## Sliding ferroelectricity of stacked honeycomb bilayers

Two identical honeycomb layers can carry an electric dipole perpendicular to their planes, and a relative slide of the layers can reverse it. The derivation below finds the dipole as a function of the slide, the potential difference between domains of opposite dipole, and the bending of domain walls in a perpendicular field.

### Premises and conventions

Each layer is a hexagonal lattice with lattice constant $a$ and two sites per cell. In MoS$_2$, site A holds the metal atom and site B a vertical pair of sulfur atoms. The layer is symmetric under reflection in its own midplane and under rotation by $120^\circ$ about a vertical axis through any A site. We take

$$\mathbf a_1=a(1,0),\qquad \mathbf a_2=a\left(-\tfrac12,\tfrac{\sqrt3}{2}\right),$$

with A at the origin and B at $(0,a/\sqrt3)$.

In *parallel stacking* both layers have the same orientation. The top layer is displaced in the plane by $\mathbf r$ relative to the bottom layer. Three stackings have names:

- AA: $\mathbf r=0$, each atom above its own kind.
- AB: $\mathbf r_{AB}=(0,a/\sqrt3)$, top A above bottom B.
- BA: $\mathbf r_{BA}=-\mathbf r_{AB}$, top B above bottom A.

The rhombohedral bilayer is parallel stacking at AB or BA.

The bilayer is neutral and insulating, and for each $\mathbf r$ its ground state is taken to be unique, so that it shares the symmetry of the structure. With $\rho(z)$ the charge density averaged over the cell area, the two-dimensional polarisation at zero applied field is

$$P(\mathbf r)=\int z\,\rho(z)\,dz ,$$

a dipole moment per area. Neutrality makes it independent of the origin of $z$. It is positive when it points from the bottom layer to the top layer. SI units are used.

### Symmetry of the polarisation

**Periodicity.** A slide by a lattice vector $\mathbf R$ restores the structure, so $P(\mathbf r+\mathbf R)=P(\mathbf r)$.

**Oddness.** Reflect the bilayer in the plane midway between the layers. Each layer is carried into the place of the other, and its own mirror symmetry leaves it otherwise unchanged. In-plane positions stay fixed. The layer now on top is at $0$ and the layer now at the bottom is at $\mathbf r$, so the relative shift is $-\mathbf r$. The reflection reverses the vertical dipole. Hence

$$P(-\mathbf r)=-P(\mathbf r). \tag{1}$$

**Threefold symmetry.** Rotate the bilayer by $120^\circ$ about a vertical axis through a bottom A site. The bottom layer is restored, the shift becomes $C\mathbf r$, where $C$ is the rotation, and the vertical dipole is unchanged. Hence $P(C\mathbf r)=P(\mathbf r)$.

Equation (1) gives $P=0$ at AA and $P(\mathbf r_{BA})=-P(\mathbf r_{AB})$. The polarisation also vanishes at half a lattice vector, because $-\mathbf R/2$ and $\mathbf R/2$ differ by $\mathbf R$:

$$P(\mathbf R/2)=P(-\mathbf R/2)=-P(\mathbf R/2)=0 .$$

If the top layer is instead turned by $180^\circ$, the bilayer has an inversion centre midway between corresponding A sites of the two layers. The vertical dipole then vanishes for every shift.

### The lowest harmonic

Periodicity permits the Fourier series

$$P(\mathbf r)=\sum_{\mathbf G}c_{\mathbf G}\,e^{i\mathbf G\cdot\mathbf r}.$$

Since $P$ is real, $c_{-\mathbf G}=c_{\mathbf G}^*$. Equation (1) requires $c_{-\mathbf G}=-c_{\mathbf G}$. Together these make every $c_{\mathbf G}$ imaginary and $c_0=0$. Threefold symmetry gives $c_{C\mathbf G}=c_{\mathbf G}$.

The six shortest nonzero reciprocal vectors are $\pm\mathbf G_j$, with

$$\mathbf G_1=k(0,-1),\quad \mathbf G_2=k\left(\tfrac{\sqrt3}{2},\tfrac12\right),\quad \mathbf G_3=k\left(-\tfrac{\sqrt3}{2},\tfrac12\right),\quad k=\frac{4\pi}{\sqrt3\,a}.$$

Rotation by $120^\circ$ permutes the three $\mathbf G_j$ among themselves. They therefore share one coefficient, written $-ip/2$ with $p$ real, and the vectors $-\mathbf G_j$ have coefficient $+ip/2$. We now adopt the premise that these six terms represent $P$. Adding them in pairs gives

$$P(\mathbf r)=p\sum_{j=1}^{3}\sin(\mathbf G_j\cdot\mathbf r).$$

At AB the three phases are $-4\pi/3,\ 2\pi/3,\ 2\pi/3$. Each sine equals $\sqrt3/2$, so the sum is $3\sqrt3/2$. Writing $P_{2D}=P(\mathbf r_{AB})$, we obtain

$$\boxed{P(\mathbf r)=\frac{2P_{2D}}{3\sqrt3}\sum_{j=1}^{3}\sin(\mathbf G_j\cdot\mathbf r)} \tag{2}$$

Symmetry does not fix the sign of $P_{2D}$. We take $P_{2D}>0$; for the other sign the names AB and BA are exchanged in what follows.

**Extrema.** Let $\alpha_j=\mathbf G_j\cdot\mathbf r$. Since $\sum_j\mathbf G_j=0$, we have $\alpha_3=-\alpha_1-\alpha_2$. Setting the derivatives of $\sum_j\sin\alpha_j$ with respect to $\alpha_1$ and $\alpha_2$ to zero gives

$$\cos\alpha_1=\cos\alpha_2=\cos\alpha_3 .$$

Modulo $2\pi$, each phase is then $+\alpha$ or $-\alpha$ for a common $\alpha$. There are two cases:

- If all signs agree, $3\alpha=0$ modulo $2\pi$. The sum of sines is $0$ for $\alpha=0$ and $\pm3\sqrt3/2$ for $\alpha=\pm2\pi/3$.
- If one sign differs, the zero sum of phases gives $\alpha=0$ modulo $2\pi$, and the sum of sines is $0$.

A continuous periodic function attains its extrema, so AB is the maximum and BA the minimum of (2).

**Near AA.** Write $\mathbf r=r(\cos\varphi,\sin\varphi)$. The linear terms of the sines cancel because the phases add to zero. The same condition gives $\sum_j\alpha_j^3=3\alpha_1\alpha_2\alpha_3$, and the triple-angle formula gives $\alpha_1\alpha_2\alpha_3=\tfrac14(kr)^3\sin3\varphi$. The first surviving term of (2) is

$$P(\mathbf r)\simeq-\frac{P_{2D}}{12\sqrt3}\,(kr)^3\sin3\varphi .$$

**The switching path.** The points $(0,2a/\sqrt3)$ and $\mathbf r_{BA}$ differ by the lattice vector $(0,\sqrt3a)$. A slide from AB by $a/\sqrt3$ along $+y$ therefore produces BA. For $\mathbf r=(0,y)$ and $\theta=2\pi y/(\sqrt3a)$ the phases are $-2\theta,\theta,\theta$, and

$$P=\frac{4P_{2D}}{3\sqrt3}\,\sin\theta\,(1-\cos\theta).$$

As $\theta$ runs from $2\pi/3$ to $4\pi/3$, the polarisation passes from $P_{2D}$ through zero at $\theta=\pi$ to $-P_{2D}$. A horizontal slide thus reverses a vertical dipole.

The shift $y$ runs over one full period in the plot of $P/P_{2D}$, from AA through AB and BA to the next AA stacking, with the $x$ component of $\mathbf r$ held at zero. The curve is flat at both AA ends, and between them it falls from its maximum at AB to its minimum at BA, crossing zero midway.

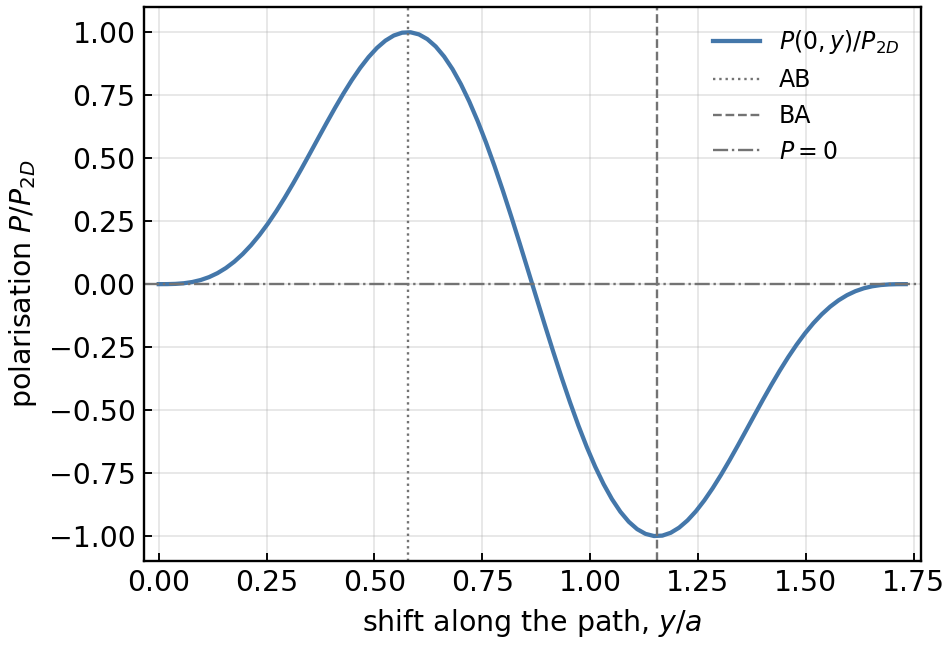

### Potential difference between domains

First consider a laterally uniform bilayer with no field outside it. Poisson's equation for the averaged potential is $\phi''=-\rho/\varepsilon_0$. Multiply by $z$ and integrate across the bilayer. The boundary term $z\phi'$ vanishes on both sides, so

$$-\bigl[\phi(\text{above})-\phi(\text{below})\bigr]=-\frac{P}{\varepsilon_0}.$$

The potential rises by $P/\varepsilon_0$ from below to above. If AB and BA have the same potential below, their potentials above differ by $2P_{2D}/\varepsilon_0$.

For domains side by side, a grounded plane conductor beneath the bilayer supplies this common reference. Represent the bilayer by a thin dipole sheet in vacuum at height $h$ above the conductor. The image of a vertical dipole points in the same direction, so the image sheet lies at depth $h$ below the surface with the same polarisation. A dipole sheet produces

$$\phi=\frac{1}{4\pi\varepsilon_0}\int P\,d\Omega ,$$

where $d\Omega$ is the solid angle of a sheet element seen from a point above it.

Take a disc of radius $D$ with polarisation $P_{2D}$, surrounded by $-P_{2D}$, and a point immediately above its centre. The disc in the sheet itself fills the solid angle $2\pi$ and contributes $P_{2D}/(2\varepsilon_0)$. The image disc, a distance $2h$ below the point, fills $2\pi(1-s)$ with $s=2h/\sqrt{4h^2+D^2}$, and its surroundings fill $2\pi s$. The image contributes $P_{2D}(1-2s)/(2\varepsilon_0)$. The total is

$$\phi_0=\frac{P_{2D}}{\varepsilon_0}\left(1-\frac{2h}{\sqrt{4h^2+D^2}}\right). \tag{3}$$

For a domain of another shape, let $D$ be the radius of a disc that fits inside it about the chosen point. Replacing everything outside the disc by $-P_{2D}$ can lower the potential but cannot raise it, so $\phi_0$ is a lower bound. The upper bound is $P_{2D}/\varepsilon_0$, reached when the whole sheet has polarisation $P_{2D}$. A BA domain has the same bounds with opposite sign. For $D/h\to\infty$ the two bounds coincide, and

$$\boxed{\phi_{AB}-\phi_{BA}=\frac{2P_{2D}}{\varepsilon_0}} \tag{4}$$

Without the conductor the image term is absent, and the difference immediately above the sheet is half as large.

### The moiré network

Rotate the top layer by a small angle $\vartheta$ about a common A site. In complex notation, a point $X$ of the top layer is displaced by

$$u=(e^{i\vartheta}-1)X=2i\sin(\vartheta/2)\,e^{i\vartheta/2}X .$$

We take the local structure to be parallel stacking with shift $u$. AA stacking occurs where $u$ is a lattice vector. The map from $X$ to $u$ is a rotation combined with a change of scale, so the AA nodes form a triangular lattice with spacing

$$L=\frac{a}{2\sin(\vartheta/2)}. \tag{5}$$

The same map places AB and BA stacking at the centres of alternate triangles of this lattice.

The relaxed network is modelled by uniform AB and BA triangles, separated by thin walls that run between neighbouring AA nodes. The nodes remain fixed. A wall has energy $w$ per length, independent of its direction. Interactions between walls and the electrostatic interaction among domains are left out.

### Bending of a wall in a field

Fixed charges on distant plates produce a uniform vertical field $E>0$ in the vacuum outside the bilayer. Let $\mathcal U(\mathbf r,E)$ be the energy per area of uniform stacking. The midplane reflection used for (1) also reverses the field, so

$$\mathcal U(\mathbf r,E)=\mathcal U(-\mathbf r,-E).$$

The charge density has energy $\int\rho(z)(-Ez)\,dz=-PE$ per area in the applied potential. By first-order perturbation theory this is the term of $\mathcal U$ linear in $E$. Therefore

$$\mathcal U_{AB}(E)-\mathcal U_{BA}(E)=\mathcal U_{AB}(E)-\mathcal U_{AB}(-E)=-2P_{2D}E .$$

Even powers of $E$, including the energy of the induced dipole, cancel. Odd powers from the third onward are left out.

Place one wall along the $x$ axis with its ends fixed at $x=\pm L/2$, AB below it and BA above. If the wall moves to $y(x)$, the area under the curve changes from BA to AB. The energy change, apart from a constant, is

$$F[y]=\int_{-L/2}^{L/2}\left[w\sqrt{1+y'^2}-2P_{2D}E\,y\right]dx .$$

The Euler–Lagrange equation is

$$\frac{d}{dx}\frac{y'}{\sqrt{1+y'^2}}=-\frac{2P_{2D}E}{w}.$$

The left side is the signed curvature of the wall. It is constant, so the wall is a circular arc that bulges into BA, with radius

$$\boxed{R=\frac{w}{2P_{2D}E}} \tag{6}$$

The integrand is convex in $y'$ and linear in $y$. The stationary curve therefore minimises $F$ among all curves $y(x)$ with the same ends.

Let $\psi$ be the angle between the arc and its chord at a node. Geometry gives

$$\sin\psi=\frac{L}{2R},\qquad b=R-\sqrt{R^2-L^2/4},\qquad S=R^2(\psi-\sin\psi\cos\psi), \tag{7}$$

where $b$ is the displacement of the wall's midpoint and $S$ the area swept by the wall.

**Mean polarisation.** Each triangle has area $\sqrt3L^2/4$ and three walls. The AB triangle gains $3S$ and the BA triangle loses $3S$. The polarisation averaged over the network is

$$\bar P=P_{2D}\,\frac{3S}{\sqrt3L^2/4}=\sqrt3\,P_{2D}\,\frac{\psi-\sin\psi\cos\psi}{\sin^2\psi}. \tag{8}$$

For small $\psi$, the numerator is $2\psi^3/3$ to lowest order. Since $\psi\simeq L/(2R)$,

$$\bar P\simeq\frac{P_{2D}L}{\sqrt3R}=\frac{2P_{2D}^2L}{\sqrt3\,w}\,E .$$

**Contact of walls.** Two walls of a shrinking BA triangle meet at each node. Their chords enclose $\pi/3$, and each wall turns inward by $\psi$. Each arc lies between its chord and its end tangent, so neighbouring arcs remain apart while $2\psi<\pi/3$. They become tangent at $\psi=\pi/6$, where $R=L$. The corresponding field is

$$E^*=\frac{w}{2P_{2D}L}. \tag{9}$$

At this field (8) gives $\bar P/P_{2D}=2\pi/\sqrt3-3$. The thin-wall solution with separate arcs applies for $E<E^*$.

### Numerical illustration: a twisted MoS$_2$ bilayer

The lattice constant is $a=$ 3.16 Å, the compiled value for bulk 2H-MoS$_2$ at 300 K (arXiv:1605.07067), assumed here to hold for the layers of the bilayer. The model further assumes $P_{2D}=$ 5 × 10⁻¹³ C/m, $w=$ 1 eV/nm and $h=$ 1 nm. The twist is 0.05° and the applied field is 0.1 V/nm.

**Dipole and slide.** The cell area is $\sqrt3a^2/2$. The assumed dipole per cell equals one elementary charge displaced by 0.00270 Å. Reversing it takes a slide of $a/\sqrt3=$ 1.82 Å.

**Potential.** Equation (4) gives a domain contrast of 0.113 V. Equation (5) gives $L=$ 362 nm. The inscribed circle of a triangle has radius $D=L/(2\sqrt3)=$ 105 nm. With the conductor in place and no applied field, twice the bound (3) shows that the contrast between triangle centres is at least 0.111 V.

**Bending.** For the stated field and the plate geometry of the bending model, equations (6)–(9) give:

| Quantity | Value |
|---|---|
| Wall radius $R$ | 1600 nm |
| Midpoint displacement $b$ | 10.3 nm |
| Mean polarisation $\bar P/P_{2D}$ | 0.131 |
| Contact field $E^*$ | 0.442 V/nm |

The radius exceeds the node spacing, so the applied field is below $E^*$ and the arcs remain separate. In this model the network responds to the field by enlarging its AB triangles at the expense of its BA triangles, while its AA nodes stay in place.